Dear colleague,

In the model described here, every carbon atom retained in a growing Si:C film enters on a substitutional site. The substitutional share of carbon is then set by two times: how long an atom stays exposed at the surface, and how long it lasts there before it converts to a non-substitutional form. With first-order, thermally activated conversion and an equal exposure for every atom, the substitutional fraction is

$$f=\exp\left[-\frac{\nu h}{G}\exp\left(-\frac{E}{k_BT}\right)\right].\tag{1}$$

I derive this from stated premises, then change some of the premises one at a time, so that you can see which feature of your data tests which premise.

## Premises and conventions

$G$ is the film thickness grown per unit time, $T$ the absolute temperature, $k_B$ Boltzmann's constant and $E$ an activation energy per atom. The prefactor $\nu$ is a rate per exposed carbon atom, in s$^{-1}$. The height $h$ is the thickness of cover that stops the conversion.

"Substitutional" means that the carbon atom occupies a lattice site of the silicon crystal. "Non-substitutional" covers all other carbon retained in the film. The fraction $f$ is the number of substitutional carbon atoms divided by the number of all retained carbon atoms. If carbon makes up an atomic fraction $y$ of the film, substitutional carbon therefore makes up $fy$.

The premises are these.

1. **Entry.** Every retained carbon atom enters on a substitutional site at the surface. Its age $t$ is counted from that moment.
2. **Conversion.** An exposed substitutional atom converts during a short interval $dt$ with probability $k\,dt+o(dt)$, whatever its age and whatever the other carbon atoms do. The rate is
$$k=\nu\exp\left(-\frac{E}{k_BT}\right).\tag{2}$$
3. **No return.** A converted atom stays non-substitutional and stays in the film.
4. **Burial.** Each atom is exposed for the time in which the film grows by $h$. After that it no longer converts.
5. **Steady conditions.** $G$ and $T$ are constant during growth, and $\nu$, $E$ and $h$ depend neither on them nor on the carbon content.

By premise 4, the result describes film that lies deeper than $h$ below the final surface. Carbon nearer to that surface has not completed its exposure when growth stops.

## Survival of one exposed atom

Let $S(t)$ be the probability that an atom is still substitutional at age $t$, while it is exposed. To be substitutional at $t+dt$ it must be so at $t$, because nothing returns, and it must then escape conversion during $dt$. Since the conversion probability does not depend on the past, the two probabilities multiply:

$$S(t+dt)=S(t)\,[1-k\,dt+o(dt)].$$

Subtract $S(t)$, divide by $dt$ and let $dt$ go to zero:

$$\frac{dS}{dt}=-kS,\qquad S(0)=1.\tag{3}$$

The initial value is premise 1. Multiplication by $e^{kt}$ turns the equation into

$$\frac{d}{dt}\left(e^{kt}S\right)=e^{kt}\left(\frac{dS}{dt}+kS\right)=0.$$

The product $e^{kt}S$ thus keeps its initial value of 1, and

$$S(t)=e^{-kt}.\tag{4}$$

The same result follows by slicing the age $t$ into $n$ equal intervals. The atom escapes conversion in each slice with a probability that tends to $1-kt/n$ for thin slices, and

$$\lim_{n\to\infty}\left(1-\frac{kt}{n}\right)^n=e^{-kt}.$$

## The burial time

At constant growth rate, the film grows by $Gt$ in the time $t$. The exposure ends when this thickness equals $h$, so its duration is

$$\tau=\frac{h}{G}.\tag{5}$$

Step flow gives a microscopic version of this premise. Let steps of height $h$ and equal spacing $L$ move across the surface at a common speed $v$. One step passes a given point in each interval $L/v$ and adds the height $h$, so $G=hv/L$. An atom built in by one step is covered by the next after

$$\frac{L}{v}=\frac{h}{G}=\tau.$$

In this picture the cover arrives all at once, yet the exposure has the same length as for a cover that thickens continuously.

After the time $\tau$ the atom no longer converts, so its survival probability stays at $S(\tau)$. Equations (4) and (5) give

$$f=S(\tau)=e^{-k\tau}=\exp\left(-\frac{kh}{G}\right),$$

and insertion of the rate (2) gives the burial-time law (1). It is convenient to name the exponent,

$$x=\frac{kh}{G}=\frac{\nu h}{G}\exp\left(-\frac{E}{k_BT}\right),\qquad f=e^{-x}.\tag{6}$$

This dimensionless exposure $x$ is the burial time divided by the mean lifetime $1/k$ of a permanently exposed atom.

## From one atom to the film

Let $J$ be the number of carbon atoms retained per unit area and time. During $dt$ the film gains $J\,dt$ carbon atoms per area and a thickness $G\,dt$, so the total carbon concentration is $n=J/G$. Each of these atoms is substitutional after burial with probability $f$. The mean substitutional concentration is therefore $fJ/G$, and its ratio to $n$ is $f$. The carbon flux cancels.

Premise 2 makes the atoms independent. Among $N$ buried carbon atoms the number of substitutional ones is then binomially distributed, with mean $Nf$ and variance $Nf(1-f)$. The fraction found in the sample has mean $f$ and standard deviation $\sqrt{f(1-f)/N}$, which vanishes as $N$ grows.

A balance of atoms checks the result. Take the continuous cover and let $z$ be the depth below the moving surface. An atom at depth $z$ has the age $z/G$, so the substitutional concentration in the exposed zone is

$$n_s(z)=n\,e^{-kz/G},\qquad 0\le z\le h.$$

The number of conversions per area and time is

$$\int_0^h k\,n_s(z)\,dz=nG\left(1-e^{-kh/G}\right)=J(1-f).$$

This equals the substitutional carbon that enters at the top, $J$, minus the part that leaves the exposed zone by burial, $fJ$.

The cancellation of $J$ provides a test. If you change the carbon supply at fixed $G$ and $T$, the premises require an unchanged $f$. A fraction that varies with carbon content contradicts at least one of them.

## If burial is gradual

Premise 4 switches the conversion off abruptly. Suppose instead that the rate fades with depth as $k\,s(z)$, where $s(0)=1$ and $s$ has a finite integral over all depths. With $z=Gt$, equation (3) becomes

$$\frac{dS}{dt}=-k\,s(Gt)\,S.$$

Division by $S$ and integration over all ages give

$$-\ln f=k\int_0^\infty s(Gt)\,dt=\frac{k}{G}\int_0^\infty s(z)\,dz.$$

This is the burial-time law again, with

$$h=\int_0^\infty s(z)\,dz.\tag{7}$$

An abrupt cut-off at depth $h$ returns $h$ itself. An exponential fade $s=e^{-z/\lambda}$ returns $h=\lambda$. The height in the law is thus an integrated exposure depth, and the law keeps its dependence on $G$ and $T$ if the profile $s(z)$ depends on neither.

## If burial times are unequal

Now let the exposure end abruptly, but after a time that differs from atom to atom. Let $p(t)$ be the probability density of these times, with mean $\tau=h/G$. The fraction is the average

$$\bar f=\int_0^\infty p(t)\,e^{-kt}\,dt.$$

The exponential is convex and lies on or above its tangent at $t=\tau$:

$$e^{-kt}\ge e^{-k\tau}\,[1-k(t-\tau)].$$

Averaging over $p(t)$ removes the linear term, because the mean of $t-\tau$ is zero. Hence $\bar f\ge e^{-k\tau}$. At a given mean burial time, a spread of burial times cannot lower the substitutional fraction.

Steps that pass at random give a definite case. Let a step of height $h$ pass a given point with probability $(G/h)\,dt$ in each interval $dt$, independently of earlier passages. The mean growth rate is again $G$, the waiting time for the next step has the density $p(t)=e^{-t/\tau}/\tau$, and

$$\bar f=\frac1\tau\int_0^\infty e^{-(k+1/\tau)t}\,dt=\frac{1}{1+k\tau}=\frac{1}{1+x}.\tag{8}$$

Regular and random steps can be told apart by a series of growth rates at one temperature. For regular burial, $-\ln f$ is proportional to $1/G$. For random burial, $1/\bar f-1$ is proportional to $1/G$. The constant of proportionality is $kh$ in both cases.

## If growth is interrupted

Suppose growth stops for a time $t_p$ and then resumes, while the temperature and the conversion rate of exposed atoms stay the same. With the continuous cover and abrupt cut-off, atoms less than $h$ below the surface at the stop are exposed for $\tau+t_p$ in total. Their fraction is

$$f_p=e^{-k(\tau+t_p)}=f\,e^{-kt_p}.\tag{9}$$

Atoms deeper than $h$ at the stop, and atoms that enter after it, keep the fraction $f$. The pause leaves a band of thickness $h$, directly below the interrupted surface, in which the substitutional carbon is reduced by the factor $e^{-kt_p}$.

## What your data can determine

**Growth rate.** At one temperature, $x$ is proportional to $1/G$. Two growth rates therefore satisfy

$$f(G_2)=f(G_1)^{G_1/G_2},$$

with no adjustable parameter. Doubling the growth rate replaces $f$ by $\sqrt f$.

**Imperfect entry.** Let a share $q$ of the carbon enter substitutionally and the rest non-substitutionally. By premise 3 the rest stays as it is, so the fraction becomes $f=q\,e^{-x}$ and

$$-\ln f=-\ln q+\frac{kh}{G}.$$

A plot of $-\ln f$ against $1/G$ is then a straight line with slope $kh$ and intercept $-\ln q$. A zero intercept corresponds to premise 1.

**Temperature at fixed growth rate.** With $q=1$, two logarithms of the law (1) give

$$\ln(-\ln f)=\ln\frac{\nu h}{G}-\frac{E}{k_BT}.\tag{10}$$

Against $1/T$ this is a straight line with slope $-E/k_B$. Two temperatures yield

$$E=k_B\,\frac{\ln(\ln f_2/\ln f_1)}{1/T_1-1/T_2}.$$

The intercept yields the product $\nu h$. Since the two factors enter the law as this product, measurements of $f$ at known $G$ and $T$ do not separate them.

**Temperature at fixed gas supply.** If you keep the silane supply fixed, the growth rate may itself change with temperature. Let it follow $G=G_0\exp(-E_G/k_BT)$ over the range in question. Then

$$x=\frac{\nu h}{G_0}\exp\left(-\frac{E-E_G}{k_BT}\right),$$

and the slope of $\ln(-\ln f)$ against $1/T$ gives $E-E_G$ in place of $E$. The fraction falls on heating if $E>E_G$ and rises if $E<E_G$. To recover $E$, multiply each $-\ln f$ by the growth rate measured at the same temperature. The product is $kh$, and its logarithm has the slope $-E/k_B$.

**Sensitivity.** Differentiation of the law at fixed $G$ and at fixed $T$, respectively, gives

$$\frac{\partial f}{\partial T}=-f\,x\,\frac{E}{k_BT^2},\qquad \frac{\partial f}{\partial\ln G}=x\,e^{-x}.\tag{11}$$

The derivative of $x\,e^{-x}$ is $(1-x)e^{-x}$, positive below $x=1$ and negative above. The fraction thus responds most strongly to a relative change of growth rate at $x=1$, where $f=1/e$.

**Reaching a target.** For a required fraction $f_*$ between 0 and 1, equation (6) gives the growth rate at fixed temperature,

$$G_*=\frac{\nu h}{-\ln f_*}\exp\left(-\frac{E}{k_BT}\right),\tag{12}$$

or the temperature at fixed growth rate,

$$T_*=\frac{E}{k_B\,\ln\left[\dfrac{\nu h}{G(-\ln f_*)}\right]}.\tag{13}$$

The second form requires the argument of the logarithm to exceed 1. For positive $E$, the fraction falls with $T$ and rises with $G$. The target is therefore met at growth rates of at least $G_*$, or at temperatures of at most $T_*$.

## Numerical illustration

Take Si:C grown from silane and a carbon precursor at 600 °C and 1 nm/min. I assume a prefactor $\nu$ of 10¹³ s$^{-1}$, an activation energy $E$ of 2.5 eV and a burial height $h$ of 0.14 nm. The fractions below are results of this model, since they rest on these three assumed parameters.

With 0 °C at 273.15 K, the absolute temperature is 873.15 K and $k_BT$ is 75.2 meV. The burial time (5) is 8.40 s. The conversion rate (2) is 0.0372 s$^{-1}$, so the exposure is $x=$ 0.312 and the burial-time law gives

$f=$ 0.732.

Random step passages with the same mean burial time would give 0.762 by equation (8). At twice the growth rate, regular burial gives 0.855, the square root of $f$.

By equation (11), heating by one kelvin at fixed growth rate changes $f$ by −1.19 % of its value, to first order in the temperature change. The assumed activation energy enters through an exponential within an exponential, as a shift of 0.1 eV either way shows:

| $E$ (eV) | $x$ | $f$ |
|---|---|---|
| 2.4 | 1.18 | 0.308 |
| 2.5 | 0.312 | 0.732 |
| 2.6 | 0.0826 | 0.921 |

A pause of 30 s at the growth temperature lowers the fraction to 0.240 in the band of thickness $h$ below the interrupted surface, by equation (9).

For a target fraction of 0.95, equation (12) requires at least 6.09 nm/min at 600 °C. If the growth rate stays at 1 nm/min, equation (13) requires a temperature of at most 555.0 °C.

Film grown at 10 nm/min keeps a given substitutional fraction up to a higher temperature than film grown at 1 or 0.1 nm/min. The curves show $f$ from the burial-time law (1) against growth temperature at these three rates, with $\nu$ fixed at 10¹³ s$^{-1}$, $E$ at 2.5 eV and $h$ at 0.14 nm. Each curve crosses the target fraction of 0.95 at its own $T_*$, the highest temperature that still meets the target at that growth rate.

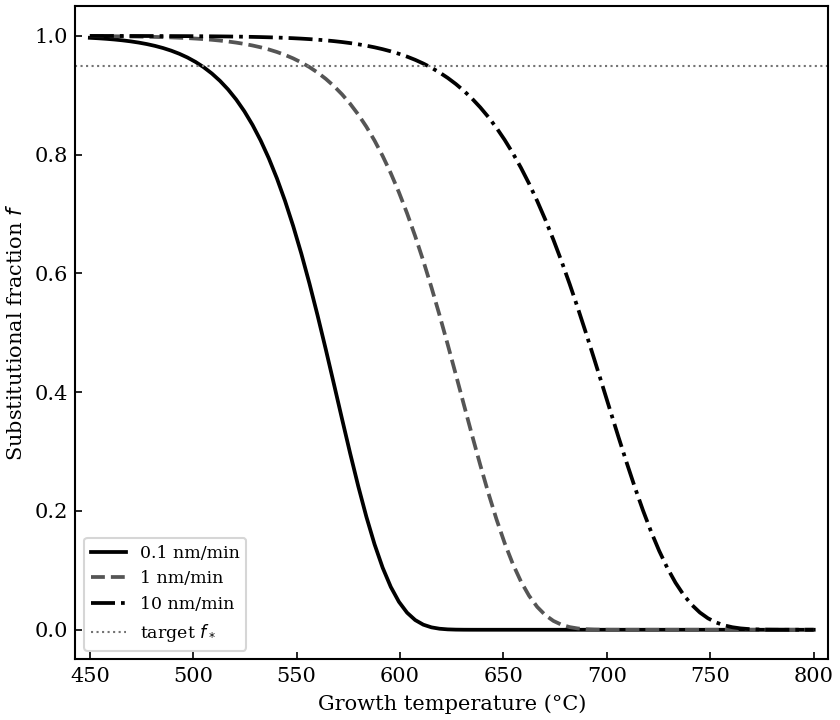

